\section*{Pt islands coarsen on Pt(111) at fixed coverage: what moves the specular and diffuse X-ray fractions?}

\textbf{Question.} I have one-layer Pt islands on Pt(111), covering a fraction $\theta=$ 0.3 of the surface, and I watch them coarsen with X-rays at the anti-Bragg point. The coverage stays fixed and no second layer forms. I want to predict how the specular fraction and the total diffuse fraction respond if I change one thing at a time:

\begin{enumerate}
\item the islands coarsen until every lateral length has doubled;
\item the run is repeated at coverage 0.4, or at 0.7;
\item the perpendicular momentum transfer $q_z$ is lowered to 0.8 of its anti-Bragg value;
\item the crystal is warmed from 293 K by 50 K, with $q_z$ left where it was.
\end{enumerate}

Also, my ``specular'' detector accepts a small disc of in-plane momentum, of radius $Q=$ 0.01 nm$^{-1}$. Does that alter the answer to the first item? I would like the signs by reasoning before the numbers.

\bigskip
\textbf{Answer.} Coarsening changes neither fraction. Going to the higher coverages lowers the specular fraction in the first case and leaves it alone in the second. Detuning $q_z$ and warming both raise it. Your finite disc does alter the first answer: its reading rises as the islands coarsen.

\subsection*{The sum rule}

Take single scattering, two levels separated by a step height $d$, and equal scattering strength from both levels. Let $\varphi=q_zd$ be their phase difference, taken as the same for all in-plane momenta $\mathbf q$ collected around the specular direction. Anti-Bragg means $\varphi=\pi$ here. Up to a common factor, the surface is then described by
\begin{equation}
u(\mathbf r)=\begin{cases}1 & \text{between islands}\\ e^{i\varphi} & \text{on islands.}\end{cases}
\end{equation}
On a periodic area $A$, define
\begin{equation}
u_{\mathbf q}=\frac1A\int_A u(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r .
\end{equation}
Since $|u|=1$ everywhere, Parseval's theorem gives
\begin{equation}
\sum_{\mathbf q}|u_{\mathbf q}|^2=\frac1A\int_A|u|^2\,d^2r=1 .
\end{equation}
The specular fraction $S$ is the term $\mathbf q=0$, which is the squared modulus of the mean of $u$:
\begin{equation}
S=\left|1-\theta+\theta e^{i\varphi}\right|^2=(1-2\theta)^2+4\theta(1-\theta)\cos^2\frac{\varphi}{2}.
\end{equation}
The diffuse fraction $D$ is everything else:
\begin{equation}
D=1-S=4\theta(1-\theta)\sin^2\frac{\varphi}{2}.
\end{equation}
At anti-Bragg these become
\begin{equation}
S=(1-2\theta)^2,\qquad D=4\theta(1-\theta),\qquad S+D=1 .
\end{equation}
No island shape, size or arrangement was used. Those details decide how $D$ is distributed over $\mathbf q$.

\subsection*{Signs by reasoning}

\textbf{Coarsening.} The mean of $u$ depends on the covered area, which is fixed. So $S$ stays put, and the sum rule holds $D$ in place too. The diffuse pattern still changes: doubling all lengths halves its width in $\mathbf q$. To preserve its integral over two dimensions, its height must rise fourfold.

\textbf{Coverage.} At anti-Bragg the islands scatter in antiphase with the uncovered surface. Below half coverage, extra island area cancels more of the mean amplitude, so going to 0.4 lowers $S$ and raises $D$. Going to 0.7 exchanges the covered and uncovered areas. That reverses the sign of the mean amplitude and leaves both fractions unchanged.

\textbf{Lower $q_z$.} At $\varphi=\pi$ the cancellation between levels is as complete as the coverage permits. Moving away in either direction weakens it, so $S$ rises and $D$ falls.

\textbf{Warming.} Expansion increases $d$, and hence $\varphi$, at fixed $q_z$. This is again a departure from the minimum of $S$, so $S$ rises. Because the slope vanishes at a minimum, the rise is of second order in the thermal strain.

\textbf{Finite disc.} Coarsening draws diffuse intensity towards $\mathbf q=0$, and some of it enters the disc. The reading therefore rises although $S$ does not.

\subsection*{Sizes by calculation}

For the coverage change, the local slope at anti-Bragg is
\begin{equation}
\frac{dS}{d\theta}=-4(1-2\theta),
\end{equation}
which is negative below half coverage. The table uses the full formula for the finite change.

For warming, let $\varepsilon=\alpha\,\Delta T$, where $\alpha$ is the linear expansion coefficient. I let the step height follow the bulk expansion, hold $\alpha$ constant over the interval, and let thermal vibration weaken both levels equally, so that it cancels from the fractions. With $\varphi=\pi(1+\varepsilon)$,
\begin{equation}
\Delta S=4\theta(1-\theta)\sin^2\frac{\pi\varepsilon}{2}
=\pi^2\theta(1-\theta)\,\varepsilon^2+O(\varepsilon^4).
\end{equation}
The compiled value for Pt is $\alpha=$ 8.8 ppm/K at 293 K (Kaye and Laby Online, NPL). The strain is thus 440 ppm, and $S$ rises by 0.401 ppm of the total intensity.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $S$ & $D$ & Change in $S$\\
\hline
Starting state & 0.160 & 0.840 & --\\
Lateral lengths doubled & 0.160 & 0.840 & 0\\
Coverage 0.4 & 0.0400 & 0.960 & −0.120\\
Coverage 0.7 & 0.160 & 0.840 & 0\\
$q_z$ at 0.8 of anti-Bragg & 0.240 & 0.760 & 0.0802\\
Warmed by 50 K & 0.160 & 0.840 & 0.401 ppm\\
\hline
\end{tabular}
\end{center}

\subsection*{What your disc records}

Here the island arrangement matters, so a model is needed. Let $\chi=1$ on islands and 0 elsewhere. For a large, statistically uniform and isotropic surface, write
\begin{equation}
\langle\chi(0)\chi(\mathbf r)\rangle-\theta^2=\theta(1-\theta)\,g(r),\qquad g(0)=1 .
\end{equation}
I assume $g(r)=e^{-r/L}$, with an assumed initial correlation length $L=$ 20 nm. This correlation belongs to a genuine two-level surface: divide the plane by isotropic Poisson lines and fill each cell independently with probability $\theta$. Two points are correlated if no line separates them, which has probability $e^{-r/L}$ for a suitable line density.

The diffuse intensity per $d^2q/(2\pi)^2$ is $D\,G(q)$, where
\begin{equation}
G(q)=\int e^{-r/L}e^{-i\mathbf q\cdot\mathbf r}\,d^2r
=\frac{2\pi L^2}{(1+q^2L^2)^{3/2}} .
\end{equation}
Replacing $L$ by $2L$ gives $4G(2q)$, the fourfold height and halved width found above. The share of $D$ inside the disc is
\begin{equation}
f=\int_0^Q G(q)\,\frac{q\,dq}{2\pi}=1-\frac{1}{\sqrt{1+Q^2L^2}},
\end{equation}
and the detector reads
\begin{equation}
M=S+D\,f .
\end{equation}

Doubling $L$ raises $f$ from 0.0194 to 0.0715, a factor of 3.68. That is less than four because the diffuse peak is not flat across the disc. The reading $M$ rises from 0.176 to 0.220, while $S$ remains 0.160.

The gain inside the disc equals the loss outside it, since the two intensities sum to one. In the limit $QL\to\infty$ at fixed $Q$, all diffuse intensity enters the disc and $M\to1$, with the coverage unchanged throughout. If $f$ is known, $S=(M-f)/(1-f)$ follows from your reading, since $D=1-S$, and $S$ gives $\theta$ up to the exchange of $\theta$ and $1-\theta$. If $f$ were ignored, coarsening would look like a change of coverage.

Adding the diffuse share inside the disc to the specular fraction, $M=S+Df$, gives the reading plotted here against the correlation length $L$, at anti-Bragg with $\theta=$ 0.3 and $Q=$ 0.01 nm$^{-1}$ held fixed. The reading starts close to $S$ and climbs towards 1 as the islands coarsen, while $S$ itself stays level.

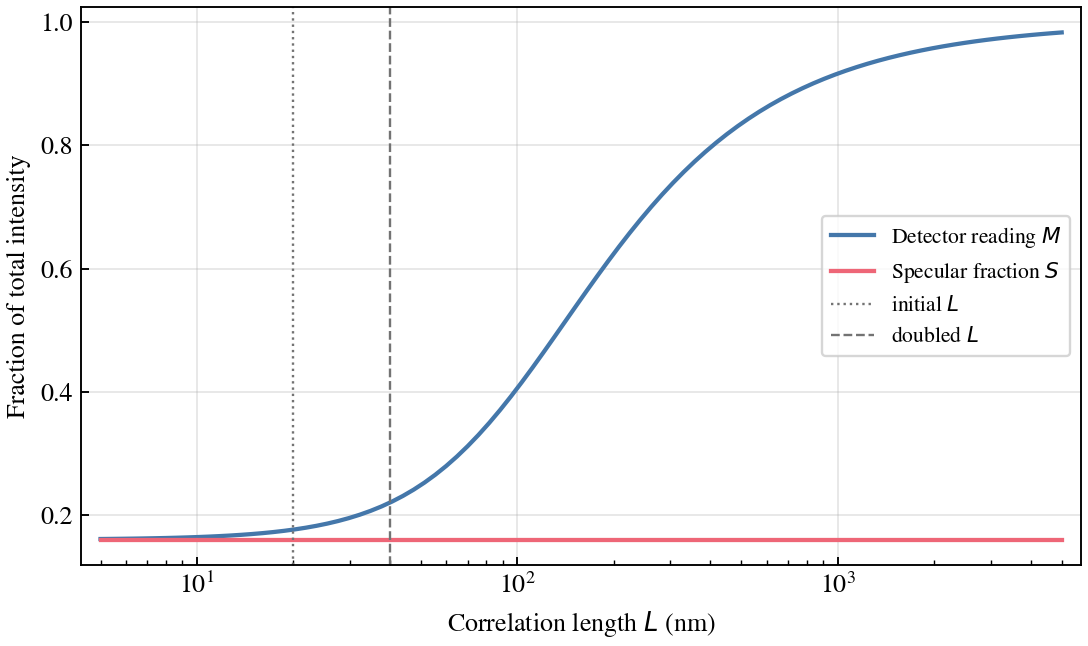

